Desorption rate from the adlayer chemical potential

Conventions. k is the Boltzmann constant, h the Planck constant, T the common temperature of surface and gas, and m the mass of one gas molecule. The thermal wavelength is λ = h/√(2πmkT). The coverage θ is the fraction of adsorption sites that are occupied. The rate R counts desorbing molecules per unit area and time. The chemical potential μ_a refers to one adsorbed particle and μ_g to one gas molecule. All energies, including those in the internal partition function Z_int of the gas molecule, are measured from one common zero. The expression kT² means k times T².

Problem 1. The flux that belongs to a chemical potential

A dilute ideal gas has chemical potential μ_g. Find the number J of molecules that strike a unit area of wall per unit time, as a function of μ_g and T. Find the pressure P as well, and relate J to P.

Solution. In a dilute gas a state of energy ε has the mean occupation exp[(μ_g − ε)/kT]. A volume h³ of phase space holds one translational state for each internal state. Let z point towards the wall. Molecules with momentum component p_z > 0 arrive with the velocity p_z/m, so

J = Z_int exp(μ_g/kT) h⁻³ ∫dp_x ∫dp_y ∫₀^∞ dp_z (p_z/m) exp(−p²/2mkT).

The sum over internal states has produced Z_int. The integrals over p_x and p_y give √(2πmkT) each, and the integral over p_z gives kT. Hence

J = [kT/(hλ²)] Z_int exp(μ_g/kT).

The number density follows from the same occupation without the velocity factor and with all three momentum components running from −∞ to ∞. It is Z_int exp(μ_g/kT)/λ³. The ideal gas law then gives

P = (kT/λ³) Z_int exp(μ_g/kT).

Division of the two results gives J = Pλ/h = P/√(2πmkT).

Problem 2. From the flux to the desorption rate

An adlayer at coverage θ desorbs into vacuum. Assume that it stays in quasi-equilibrium: its microstates keep the equilibrium weights that belong to the current θ and T. Assume also that the release of molecules from a given microstate does not depend on whether gas is present. Let S(θ,T) be the fraction of impinging molecules that stick when the gas is in equilibrium with the surface. Express R through μ_a, first for particles that desorb singly and then for atoms that desorb in pairs.

Solution. Imagine the gas that would be in equilibrium with this adlayer. In that equilibrium, detailed balance makes the rate of release equal to the rate of sticking, which is SJ. Under the two assumptions the rate of release is the same when the gas is removed. Therefore R = SJ, with J taken at the chemical potential of the imagined gas.

Let n be the number of adsorbed particles that form one gas molecule. Equilibrium of the reaction between gas and adlayer requires μ_g = nμ_a. With Problem 1,

R = S(θ,T) [kT/(hλ²)] Z_int exp(nμ_a/kT),

where n = 1 for single particles and n = 2 for associative desorption. In the associative case the surface loses 2R atoms per unit area and time.

The choice of the energy zero drops out. If every energy is raised by c per adsorbed particle, and so by nc per molecule, then exp(nμ_a/kT) gains the factor exp(nc/kT) and Z_int gains the factor exp(−nc/kT).

Problem 3. The Arrhenius energy at fixed coverage

Define the isosteric Arrhenius energy of desorption and the isosteric heat of adsorption per molecule by

E_d = kT² (∂ln R/∂T)_θ and Q_iso = kT² (∂ln P̄/∂T)_θ,

where P̄(θ,T) is the pressure of the gas in equilibrium with the adlayer. Relate the two energies. Then express both through the thermal energies of gas and adlayer.

Solution. Problems 1 and 2 give R = S P̄/√(2πmkT). At fixed θ,

ln R = ln S + ln P̄ − ½ ln T + constant.

Differentiation and multiplication by kT² give

E_d = Q_iso − kT/2 + kT² (∂ln S/∂T)_θ.

For the second part, use P̄ = (kT/λ³) Z_int exp(nμ_a/kT). The factor kT/λ³ is proportional to T^(5/2) and contributes 5kT/2 to Q_iso. The internal partition function contributes u_int = kT² d ln Z_int/dT, the mean internal energy of a gas molecule. The last factor contributes −nε_a, with

ε_a = μ_a − T(∂μ_a/∂T)_θ.

Thus

Q_iso = 5kT/2 + u_int − nε_a,
E_d = 2kT + u_int − nε_a + kT² (∂ln S/∂T)_θ.

The term 2kT is the mean kinetic energy of the molecules that strike the surface. In the flux integral of Problem 1 the motion along z carries kT on average, and each of the two parallel directions carries kT/2.

Problem 4. What the sticking term means

Let a molecule of total energy ε stick with a probability s that depends on its state of motion, its internal state and θ, but not explicitly on T. Interpret the term kT² (∂ln S/∂T)_θ. Evaluate it for molecules that stick with probability s₀(θ) when their kinetic energy along z exceeds a threshold V, and otherwise not at all.

Solution. S is the ratio of two flux integrals. Both carry the weight exp(−ε/kT), and the numerator contains the additional factor s. For an integral with this weight, kT² times the temperature derivative of its logarithm is the mean of ε under that integral. Hence

kT² (∂ln S/∂T)_θ = ⟨ε⟩_stick − ⟨ε⟩_flux,

the mean energy of the molecules that stick minus that of all molecules that strike. Since ⟨ε⟩_flux = 2kT + u_int, Problem 3 becomes

E_d = ⟨ε⟩_stick − nε_a.

Detailed balance gives the desorbing molecules the same distribution as the sticking ones. The Arrhenius energy is therefore the mean energy of a desorbing molecule minus nε_a.

For the threshold, write E for the kinetic energy along z. Because p_z dp_z/m = dE, the flux is distributed over E as exp(−E/kT)/kT. This gives

S = s₀ ∫_V^∞ dE exp(−E/kT)/kT = s₀ exp(−V/kT),

and the sticking term equals V. The Arrhenius energy is then Q_iso − kT/2 + V. For non-activated sticking in this model V = 0, S = s₀(θ) does not depend on T, and

E_d = Q_iso − kT/2.

Problem 5. A lattice-gas adlayer of atoms

N atoms occupy N_s equivalent sites, at most one to a site, so that θ = N/N_s. Place the energy zero at a molecule at rest in its lowest internal state. Let E₀ be the energy needed to take two atoms, each in its lowest vibrational state and without neighbours, from the surface to this zero. Let q_a be the partition function of one adsorbed atom relative to its own lowest state. Treat the lateral interaction in the mean-field approximation by an energy N_sWθ²/2, where W > 0 means repulsion. Sticking is non-activated and needs two empty sites, so that S = S₀(1 − θ)² with constant S₀. Find μ_a, R, Q_iso and E_d for associative desorption.

Solution. The atoms can be placed in N_s!/[N!(N_s − N)!] ways. For large numbers Stirling's formula gives the free energy per site

F/N_s = kT[θ ln θ + (1 − θ) ln(1 − θ) − θ ln q_a] − θE₀/2 + Wθ²/2.

At fixed N_s the chemical potential is ∂F/∂N = ∂(F/N_s)/∂θ, so

μ_a = −E₀/2 + Wθ + kT ln{θ/[(1 − θ)q_a]}.

Insert this into the rate with n = 2. The factor (1 − θ)⁻² from exp(2μ_a/kT) cancels the factor (1 − θ)² in S:

R = S₀ [kT/(hλ²)] (Z_int/q_a²) θ² exp[−(E₀ − 2Wθ)/kT].

For W = 0 this is desorption of second order in θ. For W > 0 the repulsion adds a factor that grows with coverage.

For constant E₀ and W, the energy defined in Problem 3 is ε_a = −E₀/2 + Wθ + u_a, with u_a = kT² d ln q_a/dT. Therefore

Q_iso = E₀ − 2Wθ + 5kT/2 + u_int − 2u_a,
E_d = E₀ − 2Wθ + 2kT + u_int − 2u_a.

Their difference is kT/2, as Problem 4 requires for non-activated sticking.

Problem 6. H₂ from the (100) face of a palladium contact

A palladium contact with a (100) face carries adsorbed hydrogen at T = 350 K. Describe the adlayer by the model of Problem 5 with these assumed parameters: E₀ = 1.0 eV, W = 0.05 eV, S₀ = 0.5, three vibrational quanta of ε_v = 60 meV each for an adsorbed atom, and a site area A_s = 7.5 Å² at T. Treat H₂ as a rigid rotor in its vibrational ground state, with an assumed rotational constant B = 7.5 meV and the mass m = 2.016 amu. Assume that the electronic state of an adsorbed atom is non-degenerate.

(a) Find Z_int and q_a.
(b) Find μ_a, R, Q_iso and E_d at θ = 0.1, 0.25 and 0.5.
(c) Find the initial rate of change of coverage at θ = 0.25, with no gas supplied and no exchange of hydrogen with the interior.
(d) How does the Arrhenius energy change if the rate is counted per site instead of per area?

Solution. (a) The nuclear spins must be counted on both sides of the reaction. The two protons are fermions of spin ½, which gives the rotational level J the spin weight g_J = 2 − (−1)^J, that is 1 for even J and 3 for odd J. With full equilibrium between the two spin species,

Z_int = Σ_J g_J (2J + 1) exp[−BJ(J + 1)/kT].

An adsorbed atom has two spin states and three harmonic vibrations:

q_a = 2[1 − exp(−ε_v/kT)]⁻³.

With the sum taken from J = 0 to 20, Z_int = 8.74 and q_a = 3.11. The corresponding thermal energies are u_int = 27.7 meV per molecule and u_a = 3ε_v/[exp(ε_v/kT) − 1] = 28.5 meV per atom.

(b) The thermal wavelength is λ = 0.657 Å, and kT/(hλ²) = 1.69 × 10²⁹ cm⁻² s⁻¹. The formulas of Problem 5 give:

θ | μ_a (eV) | R (cm⁻² s⁻¹) | Q_iso (eV) | E_d (eV)
0.1 | -0.595 | 4.24 × 10¹² | 1.036 | 1.021
0.25 | -0.555 | 4.36 × 10¹³ | 1.021 | 1.006
0.5 | -0.509 | 3.99 × 10¹⁴ | 0.996 | 0.981

These values belong to the model adlayer with its assumed parameters. From the first row to the last, the factor θ² raises the rate by 25 times, and the repulsion raises it by a further factor of 3.77. The same repulsion lowers E_d by 2W(0.5 − 0.1) = 0.040 eV.

The repulsion multiplies the second-order rate of Problem 5 by exp(2Wθ/kT), and the figure shows this factor as the gap between two curves of R against θ, one for W = 0.05 eV and one for W = 0, both at T = 350 K with the other parameters unchanged. On the logarithmic rate scale the curves lie close together at low coverage and separate steadily as θ grows.

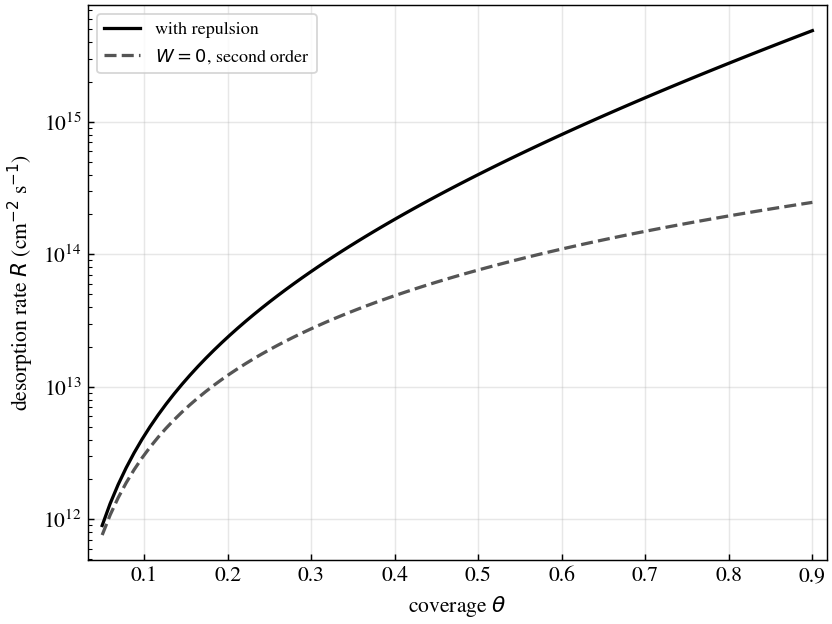

The rate can be checked through the pressure. At θ = 0.25 the equilibrium pressure is P̄ = 1.56 × 10⁻⁵ Pa, and S P̄/√(2πmkT) returns the rate in the table. The number of molecules per volume λ³ is P̄λ³/kT = 9.2 × 10⁻¹⁶, which agrees with the premise of a dilute gas.

(c) Each site has the area A_s, and each desorbing molecule removes two atoms. Thus

dθ/dt = −2A_sR,

which at θ = 0.25 is −0.0654 s⁻¹.

(d) The rate per site is A_sR. Its Arrhenius energy at fixed θ is

kT² [∂ln(A_sR)/∂T]_θ = E_d + 2αkT²,

where α is the linear expansion coefficient of the surface lattice, because an area grows by the relative amount 2α per unit temperature. The compiled value for palladium is 11.8 ppm/K at 293 K (Kaye and Laby Online, NPL). Assume that it holds at 350 K and that the face expands freely like the bulk. The added energy is then 0.249 meV, less than one fiftieth of the term kT/2 = 15.1 meV that separates E_d from Q_iso.

The result can also be read in the opposite direction. Given the slope E_d = 1.006 eV of the rate per area at θ = 0.25, adding kT/2 yields the isosteric heat, 1.021 eV. Subtracting 2kT + u_int − 2u_a from the slope yields E₀ − 2Wθ = 0.975 eV, the energy of desorption between the lowest states at that coverage.